Dear colleague,

The mean number of whole dies on a wafer, averaged over where the die grid happens to land, equals the area in which a die centre may lie divided by the area of one die. Two discs small enough to hold one or two dies show this in closed form, and the same formula then gives the number for your laser wafer.

**Conventions.** The usable area is a disc of radius $R$. The dies repeat with pitches $w$ and $h$, streets included, and a die counts when its full $w\times h$ cell lies in the disc. The grid keeps its orientation. Its offset $(p,q)$, the position of one chosen die centre, is uniform over a cell $|p|\le w/2$, $|q|\le h/2$.

A die centred at $(x,y)$ fits when its farthest corner does:

$$\left(|x|+\tfrac{w}{2}\right)^2+\left(|y|+\tfrac{h}{2}\right)^2\le R^2 .$$

Call the set of such centres the allowed region and its area $A$.

**One die or none.** Take square dies, $w=h=s$, and $R=s$. On the $x$ axis the allowed region reaches out to $|x|=(\sqrt3-1)s/2$, so its full width is $(\sqrt3-1)s$, which is less than $s$. The same holds along $y$. Two different die centres are at least $s$ apart in $x$ or in $y$, so they cannot both be allowed. The count is therefore 0 or 1, and its mean is the probability that a die centre falls in the allowed region, $A/s^2$.

With $u=(|x|+s/2)/s$, and four equal quadrants,

$$\frac{A}{s^2}=4\int_{1/2}^{\sqrt3/2}\left(\sqrt{1-u^2}-\tfrac12\right)du .$$

The square root integrates to $\pi/12$ and the constant to $(\sqrt3-1)/4$. Hence

$$\langle N\rangle=\frac{\pi}{3}+1-\sqrt3 ,$$

which is 0.3151. That fraction of offsets yields one die, and the rest yield none.

**One die or two.** Now let $R=\sqrt2\,s$. The allowed region is wider than a cell, so the argument has to cope with overlap. By symmetry, take $p,q\ge0$ and write $p=(\tfrac12-a)s$, $q=(\tfrac12-b)s$ with $0\le a,b\le\tfrac12$.

- The die at $(p,q)$ fits, because $(1-a)^2+(1-b)^2\le2$.
- Its neighbour at $(p-s,q)$ fits when $(1+a)^2+(1-b)^2\le2$, that is, $2a-2b+a^2+b^2\le0$.
- Its neighbour at $(p,q-s)$ fits when $2b-2a+a^2+b^2\le0$.
- The diagonal neighbour at $(p-s,q-s)$ needs $(1+a)^2+(1+b)^2\le2$, so $a=b=0$.
- Any other die has a corner at least $3s/2$ from the centre line, which is beyond $R$.

Adding the second and third conditions gives $a^2+b^2\le0$. Both neighbours fit together only at $a=b=0$, an offset of zero probability. The count is thus 1 or 2 with probability one.

In the picture of the allowed region, the cell $|x|,|y|\le s/2$ is completely filled and contributes 1. Four caps stick out beyond it. Shifted back by one pitch, they cover without overlap the offsets at which a second die fits. Each cap consists of two equal halves, so

$$\langle N\rangle=1+8\int_1^{\sqrt7/2}\left(\sqrt{2-u^2}-\tfrac12\right)du
=1+2\pi-\sqrt7-8\arcsin\frac{1}{2\sqrt2}.$$

This is 1.746, so a fraction 0.7465 of the offsets gives two dies. As a check that does not use areas, I counted the dies that fit at the midpoints of a 40 by 40 mesh of offsets in one quadrant of the cell. The average count is 1.745.

**The general statement.** Let $\chi(x,y)$ be 1 in the allowed region and 0 outside. For any $w$, $h$ and $R$ the count at a given offset is a sum over the grid, and its mean is

$$\langle N\rangle=\frac{1}{wh}\sum_{m,n}\int_{-w/2}^{w/2}\!\!dp\int_{-h/2}^{h/2}\!\!dq\;\chi(p+mw,\,q+nh)=\frac{A}{wh}.$$

The last step holds because the shifted cells tile the plane, so the sum of integrals is the integral of $\chi$ over the whole plane. The caps above are this step in miniature.

To find $A$, put $u=|x|+w/2$ and $v=|y|+h/2$. Each quadrant of the allowed region becomes a quarter disc without the strips $u<w/2$ and $v<h/2$. Suppose $w^2+h^2\le4R^2$, so that the rectangle shared by the strips lies in the disc. Subtracting both strips removes this rectangle twice, so its area $wh/4$ is added back once. Over four quadrants,

$$A=\pi R^2-S(w)-S(h)+wh,$$

$$S(w)=4\int_0^{w/2}\sqrt{R^2-u^2}\,du=w\sqrt{R^2-\frac{w^2}{4}}+2R^2\arcsin\frac{w}{2R}.$$

Expanding the square root in $u/R$ and integrating gives $S(w)=2Rw-w^3/(12R)-\cdots$, and therefore

$$\langle N\rangle=\frac{1}{wh}\left[\pi R^2-2R(w+h)+wh+\frac{w^3+h^3}{12R}+\cdots\right].$$

All terms of $\sqrt{R^2-u^2}$ after the first are negative. The omitted terms in the bracket are therefore positive, and stopping at the cubic term gives a value below the true mean.

Setting $w=h=s$ in the closed form returns both small-model results. The expansion, stopped at the cubic term, compares with them as follows.

| Model | Closed form | Through the cubic term |
|---|---:|---:|
| $R=s$ | 0.3151 | 0.3083 |
| $R=\sqrt2\,s$ | 1.746 | 1.744 |

**Your laser wafer.** Take the InP wafer of diameter 100 mm with an edge exclusion of 3 mm, treated as a full disc without a flat. The usable radius is $R=$ 47 mm, and the dies measure 0.3 mm by 0.25 mm. The terms of the expansion, each divided by $wh$, are:

| Term | Dies |
|---|---:|
| Disc area, $\pi R^2$ | 92530.38 |
| Edge loss, $-2R(w+h)$ | -689.33 |
| Shared rectangles, $wh$ | 1.00 |
| Cubic term, $(w^3+h^3)/(12R)$ | 0.00101 |
| Sum | 91842.04 |
| Closed form, $A/(wh)$ | 91842.04 |

The mean is an average over offsets, and a particular grid has its own integer count. With one die centred on the wafer, adding up the columns die by die gives 91847 whole dies. This count minus the mean is 5.0. If you fix the offset in the stepper job, use the count for that offset; if the offset is uniformly distributed from wafer to wafer, plan with $A/(wh)$.

The ratio $R/s$ is varied in the plot for small wafers with square dies, $w=h=s$, which shows the mean count and the counts for two fixed offsets, one with a die centred on the wafer and one with a die corner at the wafer centre. The mean rises smoothly, while each fixed grid gains dies in jumps and lies above the mean at some radii and below it at others.

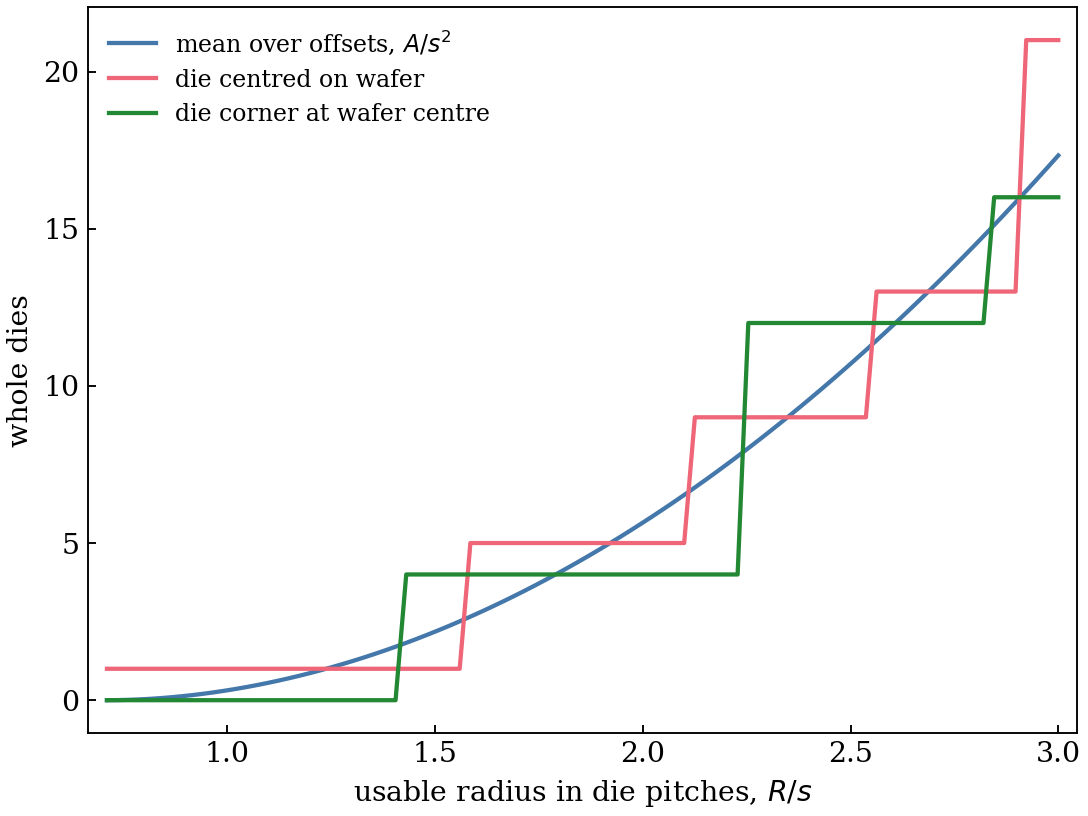

